# Self-consistent harmonic frequency of an anharmonic hydrogen mode

## Model and result

A hydrogen atom of mass $M$ moves along one coordinate $x$ in a rigid host, here a model metal line. Its Hamiltonian is

$$H=\frac{p^2}{2M}+V(x),\qquad V(x)=\tfrac12kx^2+gx^4. \tag{1}$$

We take $g>0$ and allow the spring constant $k$ either sign. Neither depends on mass or temperature. The atom is in thermal equilibrium at temperature $T$, Boltzmann's constant is $k_B$, and all frequencies are angular.

The curvature at $x=0$ gives the harmonic frequency $\sqrt{k/M}$, which vanishes for $k=0$ and is imaginary for $k<0$. In the latter case $V$ is a double well, with minima at $x^2=-k/4g$ lying $k^2/16g$ below the central barrier.

The self-consistent harmonic frequency $W$ uses the curvature averaged over the atom's own spread in position. Writing $s=\langle x^2\rangle$ for that spread, we will derive by two routes

$$MW^2=\langle V''\rangle=k+12gs,\qquad s=\frac{\hbar}{2MW}\coth\frac{\hbar W}{2k_BT}. \tag{2}$$

These equations have a single positive solution. To see this, regard $s$ as the function of $W$ given by the second equation and define

$$D(W)=MW^2-k-12g\,s(W).$$

Both $1/W$ and the hyperbolic cotangent fall as $W$ rises, so $s(W)$ falls steadily from infinity to zero. Hence $D$ rises steadily from $-\infty$ to $+\infty$ and crosses zero once. **The frequency $W$ is therefore real and positive even for $k<0$.**

## Route 1: minimise a bound on the free energy

### The bound

Let $F$ be the free energy of $H$. Let $H_0$ be a trial Hamiltonian with free energy $F_0$ and thermal averages $\langle\dots\rangle_0$ at the same temperature. Provided both partition functions and the average below are finite, the Gibbs–Bogoliubov inequality states

$$F\le\Phi\equiv F_0+\langle H-H_0\rangle_0 .$$

Choose a harmonic oscillator centred at the origin, with adjustable frequency $W>0$:

$$H_0=\frac{p^2}{2M}+\tfrac12MW^2x^2 .$$

Summing the Boltzmann factors of its levels $\hbar W(n+\tfrac12)$ gives

$$F_0=k_BT\ln\left(2\sinh\frac{\hbar W}{2k_BT}\right).$$

### The trial averages

In terms of ladder operators, $x=\sqrt{\hbar/2MW}\,(a+a^\dagger)$. Keeping the terms with equal numbers of raising and lowering operators gives

$$\langle n|x^2|n\rangle=\frac{\hbar}{2MW}(2n+1),\qquad \langle n|x^4|n\rangle=\left(\frac{\hbar}{2MW}\right)^2(6n^2+6n+3).$$

Level $n$ has probability $(1-q)q^n$, with $q=e^{-\hbar W/k_BT}$. For this geometric distribution the mean of $n$ is $\bar n=q/(1-q)$, and the mean of $n^2$ is $2\bar n^2+\bar n$. The mean of $2n+1$ is then

$$2\bar n+1=\frac{1+q}{1-q}=\coth\frac{\hbar W}{2k_BT},$$

and the mean of $6n^2+6n+3$ is $12\bar n^2+12\bar n+3=3(2\bar n+1)^2$. Therefore

$$\langle x^2\rangle_0=s=\frac{\hbar}{2MW}\coth\frac{\hbar W}{2k_BT},\qquad \langle x^4\rangle_0=3s^2 .$$

### The minimum

The kinetic energies cancel in $H-H_0$, which leaves

$$\Phi(W)=F_0+\tfrac12(k-MW^2)s+3gs^2. \tag{3}$$

Differentiate with respect to $W$, writing $s'=ds/dW$. The first term gives

$$\frac{dF_0}{dW}=\frac{\hbar}{2}\coth\frac{\hbar W}{2k_BT}=MWs .$$

This cancels the term $-MWs$ that comes from the explicit $W^2$ in (3), so

$$\frac{d\Phi}{dW}=\tfrac12(k-MW^2)s'+6gss'=-\tfrac12s'\,D(W).$$

Since $s'<0$, the slope of $\Phi$ has the sign of $D$. The bound falls up to the zero of $D$ and rises beyond it. The lowest bound in this family thus has $MW^2=k+12gs$. Because $V''=k+12gx^2$, the right-hand side is $\langle V''\rangle_0$, and (2) follows.

## Route 2: match the response to the fluctuations

### The driven motion

This route starts from the equation of motion. Apply a weak force $f(t)$ to the equilibrium system by adding $-f(t)x$ to $H$. Ehrenfest's theorem gives, for the mean displacement $u(t)=\langle x\rangle$,

$$M\ddot u=-ku-4g\langle x^3\rangle+f .$$

Define the variance $v=\langle(x-u)^2\rangle$ and the third central moment $c_3=\langle(x-u)^3\rangle$. Expanding the cube of $x=u+(x-u)$ and using $\langle x-u\rangle=0$ gives

$$\langle x^3\rangle=u^3+3uv+c_3 .$$

Without the force, the symmetry of $V$ makes $u$ and $c_3$ zero, and $v$ equals an equilibrium value $s$ that is still unknown. To first order in $f$ we may drop $u^3$ and replace $uv$ by $us$:

$$M\ddot u+(k+12gs)\,u+4gc_3=f. \tag{4}$$

### The closure

Equation (4) contains the additional unknown $c_3$. We close it with the premise that the driven distribution acquires no skew, $c_3=0$. The mean displacement then obeys the equation of a linear oscillator with stiffness $k+12gs$.

The static susceptibility of a confined system in thermal equilibrium is positive, so we require this stiffness to be positive. It defines a resonance frequency through

$$MW^2=k+12gs. \tag{5}$$

For a force proportional to $e^{-i\omega t}$, switched on slowly from the distant past, the susceptibility $\chi=u/f$ is

$$\chi(\omega)=\frac{1}{M[W^2-(\omega+i0)^2]}=\frac{1}{2MW}\left[\frac{1}{W-\omega-i0}+\frac{1}{W+\omega+i0}\right].$$

Here $i0$ is a positive imaginary part taken to zero, which makes the response causal. The identity $\operatorname{Im}\,(y-i0)^{-1}=\pi\delta(y)$ gives, for $\omega>0$,

$$\operatorname{Im}\chi(\omega)=\frac{\pi}{2MW}\,\delta(\omega-W).$$

### The fluctuations

For a system in thermal equilibrium, the fluctuation–dissipation theorem fixes the variance from the linear response:

$$s=\frac{\hbar}{\pi}\int_0^\infty\coth\frac{\hbar\omega}{2k_BT}\,\operatorname{Im}\chi(\omega)\,d\omega .$$

We impose this relation on the susceptibility just found. The delta function selects $\omega=W$:

$$s=\frac{\hbar}{2MW}\coth\frac{\hbar W}{2k_BT}. \tag{6}$$

Equations (5) and (6) together are (2), obtained without a trial Hamiltonian or a free energy.

## Consequences

### Zero temperature and the isotope effect

At $T=0$ the hyperbolic cotangent is 1, and (2) becomes a cubic:

$$MW^3-kW-\frac{6g\hbar}{M}=0. \tag{7}$$

For $k=0$, call its root $W_0$ and the corresponding stiffness $K_0$:

$$W_0=\left(\frac{6g\hbar}{M^2}\right)^{1/3}\propto M^{-2/3},\qquad K_0=MW_0^2=(6g\hbar)^{2/3}M^{-1/3}. \tag{8}$$

A heavier isotope has a smaller zero-point spread, samples less of the quartic walls, and so has a lower stiffness.

For general $k$, write $K=MW^2$ and $\gamma=-d\ln W/d\ln M$. Equation (7) reads $K-k=6g\hbar/MW$. Differentiating it with respect to $\ln M$ gives $K(1-2\gamma)=(K-k)(\gamma-1)$, so

$$\gamma=\frac{2K-k}{3K-k}.$$

The exponent tends to the harmonic value $1/2$ as $g\to0$ at fixed $k>0$. It equals $2/3$ at $k=0$ and exceeds $2/3$ for $k<0$.

To carry this over to a superconducting metal, take as a further premise that the mode contributes an electron–phonon coupling constant $\lambda=\eta/MW^2$, with an electronic factor $\eta$ independent of mass. A harmonic mode then has $\lambda=\eta/k$ for every isotope. The quartic mode at $T=0$ has $\lambda\propto M^{1/3}$.

### Finite temperature

With $w=W/W_0$ and $\kappa=k/K_0$, equation (2) takes the form

$$w^2=\kappa+\frac1w\coth\frac{\hbar W_0w}{2k_BT}. \tag{9}$$

Raising $T$ at fixed $W$ increases $s$ and lowers $D$, so the root moves upward: the mode stiffens on heating. In the classical limit $\hbar W/k_BT\to0$, the spread becomes $s=k_BT/K$. Then $K^2-kK-12gk_BT=0$, whose positive root

$$K=\tfrac12\left(k+\sqrt{k^2+48gk_BT}\right)$$

does not depend on mass.

### Numbers for the model metal line

Assume $g$ = 5 eV/Å⁴ and three spring constants, $k$ = 1, 0 and −1 eV/Å². These are model parameters, and the results belong to the model. The masses are 1.008 amu for hydrogen (H) and 2.014 amu for deuterium (D). For hydrogen, (8) gives $\hbar W_0$ = 80.2 meV and $K_0$ = 1.55 eV/Å². Solving (9) gives the following values.

| $k$ (eV/Å²) | $\hbar W$, H, $T=0$ (meV) | $\hbar W$, H, 300 K (meV) | $\hbar W$, D, $T=0$ (meV) | $\gamma$, H, $T=0$ |
|---|---|---|---|---|
| 1 | 97.2 | 98.2 | 64.0 | 0.610 |
| 0 | 80.2 | 82.4 | 50.6 | 2/3 |
| −1 | 63.3 | 68.0 | 37.3 | 0.752 |

The harmonic quantum $\hbar\sqrt{k/M}$ for hydrogen is 64.4 meV in the first row, zero in the second and imaginary in the third. For $k=0$ and $T=0$, replacing hydrogen by deuterium multiplies $W$ by 0.630 and $\lambda$ by 1.26.

## What each route assumes

Both routes assume the Hamiltonian (1): one coordinate, a rigid host, and a fixed symmetric potential with $g>0$. Both assume thermal equilibrium. Neither expands in powers of $g$.

### Route 1 assumes a centred harmonic trial state

The inequality holds for each trial frequency. The approximation is the restriction to harmonic trial states centred at the origin. The route delivers an upper bound on $F$, in which $W$ is the best trial parameter. Reading $W$ as a resonance frequency is an additional premise.

The centring can be examined by moving the trial oscillator to a static position $u$. Averaging $V$ about that position gives

$$\Phi(u,W)=\Phi(W)+\tfrac12(k+12gs)u^2+gu^4 .$$

At the solution of (2), the coefficient of $u^2$ is $MW^2/2>0$, so the centred state is a local minimum for every $k$.

A stationary point with $u\ne0$ must satisfy both $k+12gs+4gu^2=0$ and $MW^2=k+12gs+12gu^2$. Eliminating $u$ and using $\coth\ge1$ gives

$$-2k=MW^2+24gs\ge K_0\left(w^2+\frac2w\right)\ge3K_0 ,$$

where the last step takes the minimum at $w=1$. No off-centre stationary point exists for $k>-3K_0/2$, a condition met by every case in the table.

For a deep double well, centring is a real restriction. At $T=0$, equation (3) becomes

$$\Phi=\frac{\hbar^2}{8Ms}+\tfrac12ks+3gs^2 ,$$

which for $k<0$ stays above $-k^2/48g$. For a trial state placed at a minimum of $V$, the bound approaches $-k^2/16g$ as $M\to\infty$. For large enough $M$, that state therefore gives a smaller upper bound on $F$ than any centred state. A real $W$ therefore does not by itself show that the centred state is the best harmonic trial state.

### Route 2 assumes a response without skew

This route needs a weak drive, a causal response and the fluctuation–dissipation theorem. Its approximation is the removal of $4gc_3$ from (4), which puts the whole response into one undamped line. It delivers $W$ as a resonance frequency and supplies no bound on the free energy.

The two routes agree because the thermal state of a harmonic oscillator has a Gaussian position distribution. A displaced Gaussian has $c_3=0$, so the trial states of Route 1 satisfy the closure of Route 2.

### Both approximations against the full Hamiltonian

In the basis of an oscillator of frequency $W_0$, with $X=a+a^\dagger$, equation (1) becomes

$$\frac{H}{\hbar W_0}=a^\dagger a+\tfrac12+\frac{\kappa-1}{4}X^2+\frac{X^4}{24}. \tag{10}$$

Diagonalising it in the lowest 40 basis states gives the levels $E_0$ and $E_1$ below, for hydrogen. At $T=0$ the free energy is $E_0$, so Route 1 is to be compared with $E_0$ and Route 2 with the spacing $E_1-E_0$.

| $k$ (eV/Å²) | $\Phi$ (meV) | $E_0$ (meV) | $E_1-E_0$ (meV) | Excess of $\hbar W$ over $E_1-E_0$ (%) |
|---|---|---|---|---|
| 1 | 41.8 | 41.5 | 95.2 | 2.2 |
| 0 | 30.1 | 29.5 | 76.2 | 5.3 |
| −1 | 15.5 | 13.8 | 54.9 | 15.2 |

In each row $\Phi$ lies above $E_0$, as the inequality requires. The quantum $\hbar W$ exceeds the level spacing in all three cases, and the excess grows from the single well to the double well.

Solving the cubic (7) at each $k$ turns this comparison into a curve: the plot shows $\hbar W$ for hydrogen at $T=0$ and $g$ = 5 eV/Å⁴, with the three level spacings from the table as points. The harmonic quantum, drawn as its real part, falls to zero at $k=0$ and is imaginary for $k<0$. The self-consistent quantum passes smoothly into the double-well region and stays positive, lying above each of the three spacings while following their trend.

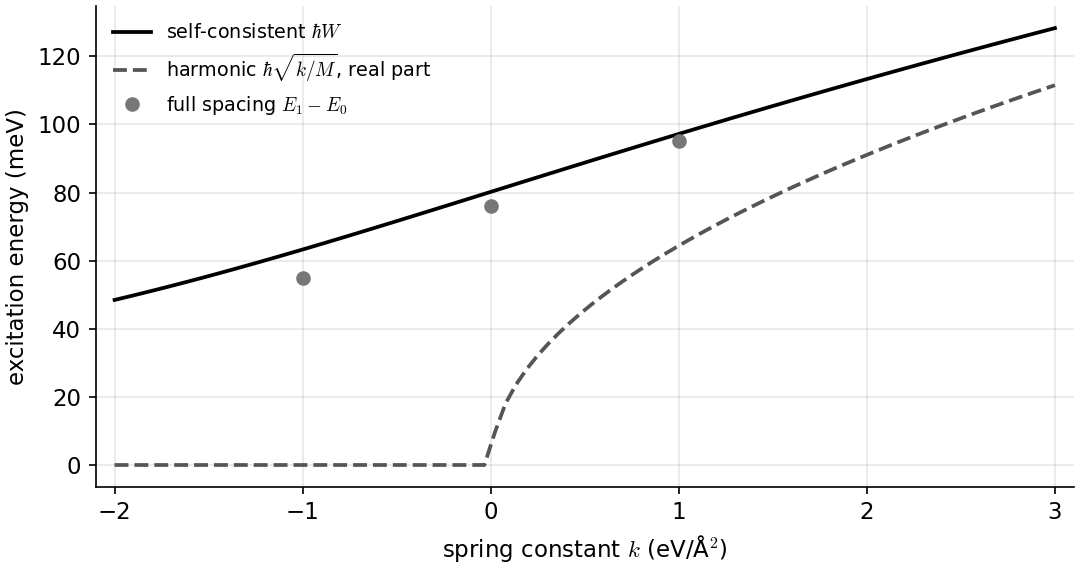

For $k=0$ the right-hand side of (10) contains no parameter, so every level is a pure number times $\hbar W_0$. The $M^{-2/3}$ law of (8) therefore holds for the level spacings of the full quartic oscillator as well as for $W$.